# Margin comments on the Fowler–Nordheim self-discharge law

**The line under comment.** A polysilicon floating gate holds extra electrons above a tunnel oxide of thickness $d$ and tunnel area $S$. With all terminals grounded, the oxide field falls from its starting value $E_0$ as

$$E(t)=\frac{B}{\ln\!\left[e^{B/E_0}+\dfrac{aBS}{C_T d}\,t\right]}. \qquad (1)$$

Here $C_T$ is the total capacitance of the gate to all terminals, and $a$ and $B$ are the constants of the tunnel current law

$$J=aE^2e^{-B/E}. \qquad (2)$$

**Signs.** The elementary charge is $q>0$ and the gate charge is $Q<0$. $E>0$ is the magnitude of the oxide field, and $J>0$ is the magnitude of the current density carried by electrons leaving the gate.

**Premises.**

- **P1.** The gate and the terminals, including the silicon surface under the tunnel oxide, are equipotentials. The capacitances are constant, and built-in potential differences are zero.
- **P2.** The tunnel oxide is planar and uniform and contains no charge. Edge fields are left out.
- **P3.** Charge leaves the gate through the area $S$ alone, with uniform current density.
- **P4.** The net current density obeys (2), with constant positive $a$ and $B$, as long as the tunnel barrier is triangular.
- **P5.** $Q$ is treated as a continuous variable.

## Comment 1. "Grounded" turns charge into field

Let the gate have potential $V$ and capacitance $C_i$ to terminal $i$, which is at potential $V_i$. By P1,

$$Q=\sum_i C_i\,(V-V_i).$$

Grounding sets every $V_i=0$. With $C_T=\sum_i C_i$ this leaves $V=Q/C_T$, which is negative. By P2 the field between two parallel equipotentials is uniform, so its magnitude is the voltage magnitude divided by the thickness:

$$E=\frac{|V|}{d}=\frac{|Q|}{C_T d}. \qquad (3)$$

Field and stored charge are therefore proportional at all times. The fraction $E(t)/E_0$ is also the fraction of the charge that remains.

## Comment 2. Why $C_T$ appears, and not the tunnel capacitance

The tunnel oxide is one of several capacitors attached to the gate. Its capacitance is $C_t=\varepsilon S/d$, where $\varepsilon$ is the oxide permittivity. Define the coupling ratio $g=C_t/C_T$. The part of the gate charge that faces the tunnel oxide is $C_t|V|=g|Q|$, and Gauss's law gives

$$E=\frac{g|Q|}{\varepsilon S}.$$

Inserting $g=\varepsilon S/(C_T d)$ returns (3). Setting $E=|Q|/(\varepsilon S)$ would assign all the flux to the tunnel oxide, which requires $g=1$.

The coefficient of $t$ in (1) will be called $r$. It has two equivalent forms:

$$r=\frac{aBS}{C_T d}=\frac{aBg}{\varepsilon}. \qquad (4)$$

Its unit is an inverse second. The second form shows that at fixed $a$, $B$, $g$, $\varepsilon$ and $E_0$ the field history depends on neither $S$ nor $d$.

## Comment 3. The sign in the charge balance

The gate is negative with respect to the silicon, so the electric force drives electrons from the gate into the silicon. Each departing electron makes $|Q|$ smaller. P3 then gives

$$\frac{d|Q|}{dt}=-SJ.$$

Since $C_T$ and $d$ are constant, dividing by $C_Td$ and using (2) and (3) yields a closed equation for the field:

$$\frac{dE}{dt}=-\frac{aS}{C_T d}\,E^2e^{-B/E}. \qquad (5)$$

## Comment 4. What $B$ contains, and where the triangle ends

Take an electron at the Fermi energy of the gate, a barrier height $\Phi$ above that energy, and an effective mass $m$ in the oxide. Leave out the image force. At distance $x$ from the gate, the barrier stands $\Phi-qEx$ above the electron's energy. It reaches zero at $x=\Phi/(qE)$. The Wentzel–Kramers–Brillouin (WKB) transmission is $e^{-G}$ with

$$G=\frac{2}{\hbar}\int_0^{\Phi/(qE)}\!\sqrt{2m(\Phi-qEx)}\;dx .$$

The substitution $x=s\,\Phi/(qE)$ gives

$$G=\frac{2\Phi\sqrt{2m\Phi}}{\hbar qE}\int_0^1\!\sqrt{1-s}\;ds=\frac{4\Phi\sqrt{2m\Phi}}{3\hbar qE},$$

because the last integral is $2/3$. Comparison with $G=B/E$ identifies

$$B=\frac{4\Phi\sqrt{2m\Phi}}{3\hbar q}. \qquad (6)$$

The prefactor $aE^2$ remains part of premise P4.

The upper limit of the integral must lie inside the oxide, so $\Phi/(qE)\le d$, or

$$E\ge E_{\rm tri}=\frac{\Phi}{qd}. \qquad (7)$$

Below $E_{\rm tri}$ the electron meets the far electrode before the barrier has dropped to its energy. The $s$-integral then stops at $w=qEd/\Phi<1$ and equals $\tfrac23\left[1-(1-w)^{3/2}\right]$. This is smaller than $2/3$, so the WKB exponent is smaller than $B/E$. The law (1) is therefore used down to $E_{\rm tri}$ and no further.

## Comment 5. Why the reciprocal field is the right variable

Equation (5) mixes a power and an exponential, but the power disappears without approximation. Put $u=1/E$. Then

$$\frac{du}{dt}=-\frac{1}{E^2}\frac{dE}{dt}=\frac{aS}{C_T d}\,e^{-Bu}. \qquad (8)$$

The factor $E^2$ of the current law cancels the factor $1/E^2$ from the chain rule. The two minus signs also cancel, so $u$ grows while $E$ falls.

## Comment 6. The integration, with its limits

Multiply (8) by $Be^{Bu}$. The left side becomes a total derivative:

$$\frac{d}{dt}\,e^{Bu}=\frac{aBS}{C_T d}=r.$$

Thus $e^{B/E}$ grows linearly in time. Integrating from time $0$, where $u=1/E_0$, to time $t$ gives

$$e^{B/E(t)}=e^{B/E_0}+rt. \qquad (9)$$

For $t\ge0$ the right side is greater than one, so its logarithm is positive. Taking the logarithm gives $B/E=\ln(e^{B/E_0}+rt)$, and the reciprocal is (1). The factor $B$ inside the logarithm comes from differentiating $e^{Bu}$.

## Comment 7. Substituting the answer back

Write $L=\ln(e^{B/E_0}+rt)$, so that $E=B/L$ and $e^{-L}=e^{-B/E}$. Differentiation gives

$$\frac{dE}{dt}=-\frac{B}{L^2}\,\frac{r}{e^{L}}=-\frac{r}{B}\,E^2e^{-B/E}.$$

Since $r/B=aS/(C_Td)$, this is (5). At $t=0$, $L=B/E_0$ and hence $E=E_0$. Both the differential equation and the initial condition are satisfied.

## Comment 8. The time hidden in the logarithm

Factor $e^{B/E_0}$ out of the logarithm in (1) and define

$$\tau=\frac{e^{B/E_0}}{r}=\frac{C_T d}{aBS}\,e^{B/E_0}. \qquad (10)$$

The law becomes

$$E(t)=\frac{E_0}{1+\dfrac{E_0}{B}\ln\!\left(1+\dfrac{t}{\tau}\right)}. \qquad (11)$$

At $t=\tau$ the field has dropped to $E_0/[1+(E_0/B)\ln2]$. The time $\tau$ therefore marks the point at which $e^{B/E}$ has doubled. By (2), the exponential factor of the current has then halved.

## Comment 9. Why the initial leakage does not give the retention time

Setting $t=0$ in (5) and using (10) gives the initial slope

$$\left.\frac{dE}{dt}\right|_{0}=-\frac{E_0^2}{B\tau}.$$

A straight line with this slope reaches zero field at

$$t_{\rm lin}=\frac{B\tau}{E_0}. \qquad (12)$$

The actual curve lies above that line for $t>0$. To see this, differentiate the current law:

$$\frac{d}{dE}\left(E^2e^{-B/E}\right)=(2E+B)\,e^{-B/E}>0.$$

The current falls whenever the field falls. The discharge thus slows continuously, and extrapolating the initial current overstates the loss.

## Comment 10. What the starting field does

By (10), $e^{B/E_0}=r\tau$, so (9) can also be written

$$E(t)=\frac{B}{\ln[r(t+\tau)]}. \qquad (13)$$

The starting field enters through the time shift $\tau$ alone. Two gates with equal $r$ and $B$ but different $E_0$ follow the same curve, displaced along the time axis. Each tenfold increase of $t+\tau$ adds $\ln 10$ to $B/E$.

Since $\tau>0$, it also follows that

$$E(t)<\frac{B}{\ln(rt)}\qquad\text{for } rt>1. \qquad (14)$$

This bound does not contain $E_0$. Within the premises, a larger initial charge cannot lift the field at time $t$ above it.

## Comment 11. Reading the law as a retention time

Solving (9) for time gives the time needed to reach a chosen field $E_1<E_0$:

$$t_1=\frac{C_T d}{aBS}\left(e^{B/E_1}-e^{B/E_0}\right). \qquad (15)$$

The same time follows from separating (5) directly:

$$t_1=\frac{C_T d}{aS}\int_{E_1}^{E_0}\frac{e^{B/E}}{E^2}\,dE .$$

The integrand is the derivative of $-e^{B/E}/B$, which reproduces (15). Putting $E_1=E_{\rm tri}$ gives the time $t_{\rm tri}$ at which the triangular-barrier premise ends.

## Comment 12. One electron at a time

P5 replaces a staircase by a smooth curve. By (3), the loss of one electron lowers the field by $\delta=q/(C_Td)$. The emission rate is $SJ/q$, so the first departure changes it by the factor

$$\frac{J(E_0-\delta)}{J(E_0)}=\left(1-\frac{\delta}{E_0}\right)^2\exp\!\left[-\frac{B\delta}{E_0(E_0-\delta)}\right]. \qquad (16)$$

The closer this factor is to one, the smaller is the first step of the staircase in the rate.

## Numerical illustration

An electron-charged polysilicon gate lies over 10 nm of SiO$_2$, with a starting field of 5 × 10⁶ V/cm. The grounded storage time is 3 × 10⁸ s. The remaining inputs are assumed parameters of a model cell:

| Assumed parameter | Value |
|---|---|
| barrier height $\Phi$ | 3.1 eV |
| oxide effective mass $m$, in free-electron masses | 0.4 |
| current prefactor $a$ | 10⁻⁶ A/V² |
| relative oxide permittivity $\varepsilon/\varepsilon_0$ | 3.9 |
| coupling ratio $g$ | 0.4 |
| side of the square tunnel area | 100 nm |

**Constants of the law.** Equation (6) gives $B$ = 2.36 × 10⁸ V/cm, so $B/E_0$ = 47.2. The total capacitance $C_T=\varepsilon S/(gd)$ is 8.63 × 10⁻¹⁷ F, and (4) gives $r$ = 2.73 × 10¹⁴ s⁻¹.

**Time scales.** From (10), $\tau$ = 1.11 × 10⁶ s. The straight-line estimate (12) would empty the gate at 5.23 × 10⁷ s, before the end of the storage time.

**Field after storage.** Equation (1) gives

$E$ = 4.469 × 10⁶ V/cm.

The gate voltage magnitude has fallen from 5 V to 4.47 V. The fraction of charge remaining is 0.894. Of the initial 2690 excess electrons, 286 have left.

Each field stays nearly constant at first, then bends down and joins the bound (14), so that the three starting fields can no longer be told apart at long times. The curves show (1) against the storage time, with the oxide thickness of 10 nm and all assumed parameters of the table held fixed. The vertical line marks the storage time of 3 × 10⁸ s.

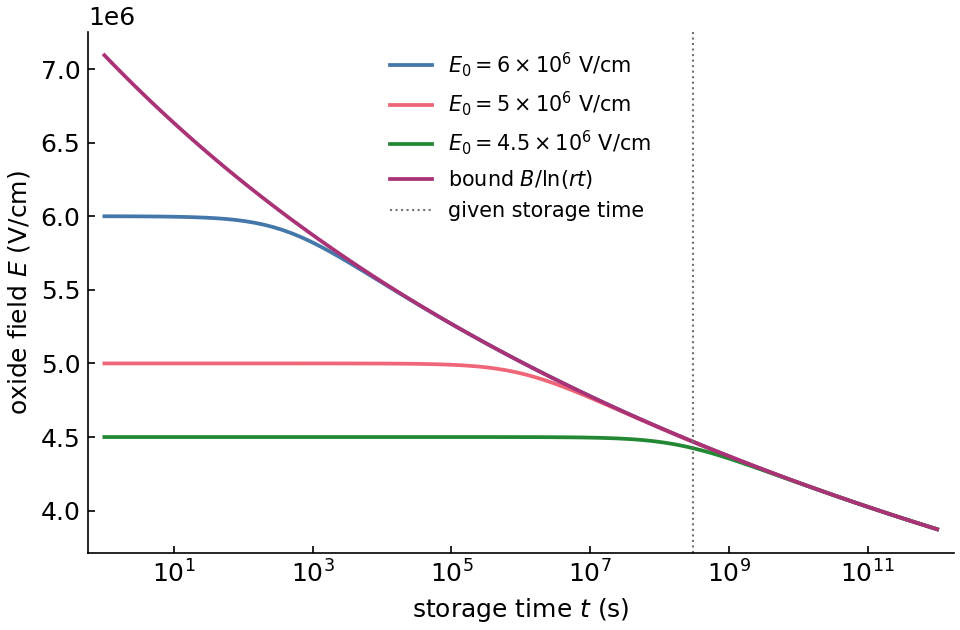

**Premises at these values.** The triangular limit (7) is 3.10 × 10⁶ V/cm, which is below the final field, so the barrier stays triangular throughout. The model would reach that limit at $t_{\rm tri}$ = 3.97 × 10¹⁸ s. The one-electron factor (16) is 0.982 at the start.

For this model cell, the stored fraction after 3 × 10⁸ s is therefore 0.894.